Question: How does mirror roughness enter the transfer function of a projection objective?

I am modelling flare in a two-mirror objective with La/B₄C multilayer coatings at λ = 6.7 nm. I know the factor exp[−(4πσ/λ)²] for specular reflection from a surface of rms roughness σ. It cannot multiply the whole optical transfer function, though, because that function is normalised to 1 at zero frequency. What is the correct dependence on spatial frequency, which distance links a length on a mirror to a frequency in the image, and how much contrast is left? I would like a derivation with the assumptions spelled out.

Answer

The transfer function at a given frequency compares the phases of pairs of rays, and the two rays of a pair strike each mirror a definite distance apart. The roughness therefore enters through height differences over that distance. Your factor is the limit in which the two heights are uncorrelated.

1. Premises and conventions

(a) The light is scalar and monochromatic, has time dependence exp(−iωt) and travels in vacuum. The objective is paraxial, and its ray matrices are the same in both transverse directions. The object is spatially incoherent, so the intensities of point images add.

(b) Image position x, mirror position r, spatial frequency q and ray direction u are two-component transverse vectors. The frequency is counted in cycles per unit length in the image plane, so the period is 1/|q|. The components of u are the direction cosines of a ray at the image. The smooth objective has a pupil function P(u), which contains its aberrations, vanishes for |u| greater than the numerical aperture NA, and is the same for all object points considered.

(c) Each mirror is a thin phase screen at normal incidence. It changes the phase of a ray according to the height hᵢ at the point where that ray would strike the smooth mirror, and it leaves the amplitude unchanged. The multilayer is uniform and is displaced as a whole by hᵢ.

(d) The heights hᵢ(r) are mutually independent, stationary Gaussian random fields with zero mean and autocovariance

Cᵢ(r) = ⟨hᵢ(r′ + r) hᵢ(r′)⟩,   Cᵢ(0) = σᵢ².

The brackets denote the average over an ensemble of mirrors. Stationarity makes Cᵢ an even function.

2. Effective distance and pupil phase

In the unfolded system, a ray leaving mirror i at position r with direction θ reaches the image plane with

x = aᵢr + zᵢθ,   u = cᵢr + dᵢθ.   (1)

The coefficient zᵢ is the effective distance: a deflection θ at the mirror moves the ray by zᵢθ in the image. For the last mirror it is the distance to the image plane. We take zᵢ ≠ 0, so no mirror is conjugate to the image.

With vacuum at both ends, the ray matrix has determinant aᵢdᵢ − zᵢcᵢ = 1. Multiply the first equation of (1) by dᵢ and the second by zᵢ, and subtract. The ray that reaches the image point x₀ with direction u is then found to strike mirror i at

rᵢ = dᵢx₀ − zᵢu.   (2)

The beam of one image point thus covers a footprint of diameter 2|zᵢ|NA on that mirror.

Count hᵢ as positive towards the incoming light. A bump shortens both the incoming and the outgoing path by hᵢ, which changes the phase by −κhᵢ with κ = 4π/λ. The phases from successive mirrors add:

φ(u) = −κ Σᵢ hᵢ(dᵢx₀ − zᵢu).   (3)

3. Transfer function of one set of mirrors

With x now measured from x₀, the field of a point image is, up to a constant, the sum of plane waves

E(x) = ∫ P(u) exp[iφ(u)] exp(2πi u·x/λ) d²u.   (4)

The optical transfer function is the normalised Fourier transform of the intensity:

H(q) = ∫ |E(x)|² exp(−2πi q·x) d²x / ∫ |E(x)|² d²x.

Write |E|² as a double integral, with variable u′ in E and u in its complex conjugate. The integral over x is

∫ exp[2πi (u′ − u − λq)·x/λ] d²x = λ² δ(u′ − u − λq),

which sets u′ = u + λq. The denominator is the same expression at q = 0, so λ² cancels and

H(q) = (1/N) ∫ P(u + λq) P*(u) exp(iΔ) d²u,   (5)

where

Δ = φ(u + λq) − φ(u),   N = ∫ |P(u)|² d²u.

Setting Δ = 0 gives the transfer function H₀(q) of the smooth objective. The normalisation N contains no random quantity, so averaging H amounts to averaging exp(iΔ) under the integral.

4. The ensemble average

By (3) and premise (d), Δ is a linear combination of jointly Gaussian variables of zero mean, and is therefore itself Gaussian with zero mean. Call its variance v. For v > 0, completing the square gives

iΔ − Δ²/(2v) = −(Δ − iv)²/(2v) − v/2.

The shifted Gaussian has the same integral as the unshifted one, by Cauchy's theorem, so

⟨exp(iΔ)⟩ = ∫ exp[iΔ − Δ²/(2v)] dΔ / √(2πv) = exp(−v/2).   (6)

For v = 0 the phase difference vanishes and the average is 1, in agreement with (6).

By (2), the two rays in Δ strike mirror i at points separated by −λzᵢq. Call the heights there hᵢ′ and hᵢ. Since Cᵢ is even,

⟨(hᵢ′ − hᵢ)²⟩ = ⟨hᵢ′²⟩ + ⟨hᵢ²⟩ − 2⟨hᵢ′hᵢ⟩ = 2[Cᵢ(0) − Cᵢ(λzᵢq)].

The cross terms between different mirrors average to zero, because their heights are independent and have zero mean. Hence

v = 2κ² Σᵢ [Cᵢ(0) − Cᵢ(λzᵢq)].   (7)

This variance does not depend on u, so exp(−v/2) comes out of the integral in (5), and what remains is H₀. Under premises (a) to (d) the result is

⟨H(q)⟩ = H₀(q) M(q),

M(q) = exp{−Σᵢ (4π/λ)² [Cᵢ(0) − Cᵢ(λzᵢq)]}.   (8)

The image point x₀ has dropped out as well. The mean image of an incoherent object is therefore its geometrical image convolved with the mean point image. A geometrical image 1 + cos(2πq·x) becomes a mean image whose contrast, (max − min)/(max + min), is |⟨H(q)⟩|.

5. The two limits and the flare halo

At q = 0 every square bracket in (8) vanishes, so M(0) = 1 and ⟨H(0)⟩ = 1, as your normalisation requires. The Cauchy–Schwarz inequality gives |Cᵢ(r)| ≤ Cᵢ(0), so M ≤ 1 at all frequencies.

Now add the premise that the covariances are integrable and tend to zero at large separation. When λ|zᵢq| lies beyond the range of the covariance on every mirror,

M(q) → S = exp(−Σᵢ sᵢ²),   sᵢ = 4πσᵢ/λ.   (9)

The ratio ⟨H⟩/H₀ thus goes from 1 to a plateau S, which is the product of your specular factors for the individual mirrors. The two pupils in (5) cease to overlap at |q| = 2NA/λ, where the ray separation equals the footprint diameter. The plateau is therefore reached inside the passband if each covariance dies out over a distance shorter than that diameter.

Split M into S and M − S, and let G(x) be the inverse Fourier transform of M − S. With I and I₀ the rough and smooth point images, each normalised to unit integral, the convolution theorem turns (8) into

⟨I⟩ = S I₀ + I₀ ∗ G.   (10)

The first term is the smooth point image, weakened by S. The second is the flare halo, whose total weight is ∫ G d²x = M(0) − S = 1 − S.

6. Gaussian covariance on two mirrors

Take Cᵢ(r) = σᵢ² exp(−|r|²/ℓᵢ²), with correlation length ℓᵢ, and write q for |q|. Equation (8) becomes

M(q) = exp{−Σᵢ sᵢ² [1 − exp(−q²/qᵢ²)]},   qᵢ = ℓᵢ/(λ|zᵢ|).   (11)

Each square bracket rises monotonically from 0 to 1, so M falls monotonically from 1 to S.

Define wᵢ = 1/(πqᵢ). Take the factor S out of (11) and expand each remaining factor exp[sᵢ² exp(−q²/qᵢ²)] in its power series:

M(q) = Σₘ Σₙ pₘₙ exp(−π²wₘₙ²q²),

pₘₙ = S (s₁²)ᵐ (s₂²)ⁿ/(m! n!),   wₘₙ² = m w₁² + n w₂².

Both indices start at 0, and the term m = n = 0 is S. The two-dimensional inverse transform of exp(−π²w²q²) is exp(−|x|²/w²)/(πw²). With a prime marking the omission of the term m = n = 0,

G(x) = Σ′ pₘₙ exp(−|x|²/wₘₙ²)/(πwₘₙ²).   (12)

Integrating term by term over |x| > R gives the weight of G outside a radius R:

F(R) = Σ′ pₘₙ exp(−R²/wₘₙ²).   (13)

The rms heights set the weights pₘₙ, while the ratios λ|zᵢ|/ℓᵢ set the widths.

7. Numerical illustration

Consider a model of your objective at λ = 6.7 nm, with these assumed parameters:

• an unobscured, uniformly transmitting, aberration-free pupil with NA = 0.2
• effective distances z₁ = 100 mm and z₂ = 300 mm
• rms heights σ₁ = 0.15 nm and σ₂ = 0.2 nm
• correlation lengths ℓ₁ = ℓ₂ = 100 µm

By premise (c), the reflection coefficient of the La/B₄C coating is a constant factor in P and cancels in (5). The numbers below belong to this model.

For this pupil, H₀ is the overlap area of two discs of radius NA with centres λq apart, divided by the area of one disc. With ν = λq/(2NA) ≤ 1, that ratio is 4/π times the integral of √(1 − t²) from ν to 1:

H₀ = (2/π) [arccos ν − ν√(1 − ν²)].   (14)

The cutoff period is λ/(2NA) = 16.75 nm. The phase variances are s₁² = 0.0792 and s₂² = 0.141, so S = 0.803 and the halo weight is 1 − S = 0.197. The two mirrors have roll-off periods 1/q₁ = 6.70 µm and 1/q₂ = 20.1 µm. Equations (11) and (14) give:

Period 100 µm:  H₀ = 1.000,  M = 0.994,  ⟨H⟩ = 0.994
Period 20 µm:  H₀ = 0.999,  M = 0.907,  ⟨H⟩ = 0.906
Period 10 µm:  H₀ = 0.998,  M = 0.846,  ⟨H⟩ = 0.845
Period 1 µm:  H₀ = 0.979,  M = 0.803,  ⟨H⟩ = 0.786
Period 100 nm:  H₀ = 0.788,  M = 0.803,  ⟨H⟩ = 0.632
Period 30 nm:  H₀ = 0.328,  M = 0.803,  ⟨H⟩ = 0.263

The three shortest periods lie on the plateau, where the mean image keeps the fraction S of the smooth objective's contrast. The halo has characteristic radii w₁ = 2.13 µm and w₂ = 6.40 µm, and by (13) the weight of G outside R = 5 µm is 0.0738.

The spatial frequency q runs logarithmically up to the cutoff at 59.7 cycles/µm in the plot of H₀, M and ⟨H⟩, with λ = 6.7 nm, NA = 0.2 and the mirror parameters assumed above. The roughness lowers the contrast around q₂ = 0.0498 and q₁ = 0.149 cycles/µm, where H₀ is still close to 1, so ⟨H⟩ follows M down towards the plateau S = 0.803. At higher frequencies M stays at S, and ⟨H⟩ falls to zero as S H₀.

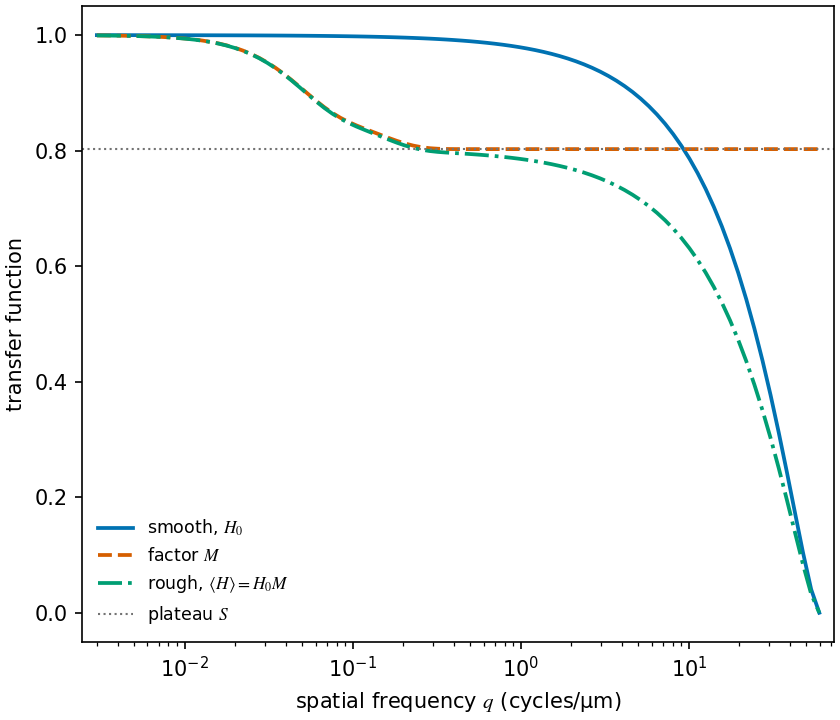

To hold the halo weight to f = 0.05 with the same roughness σ on both mirrors, equation (9) requires 1 − exp[−2(4πσ/λ)²] ≤ f, that is

σ ≤ (λ/4π) √[−½ ln(1 − f)] = 0.0854 nm.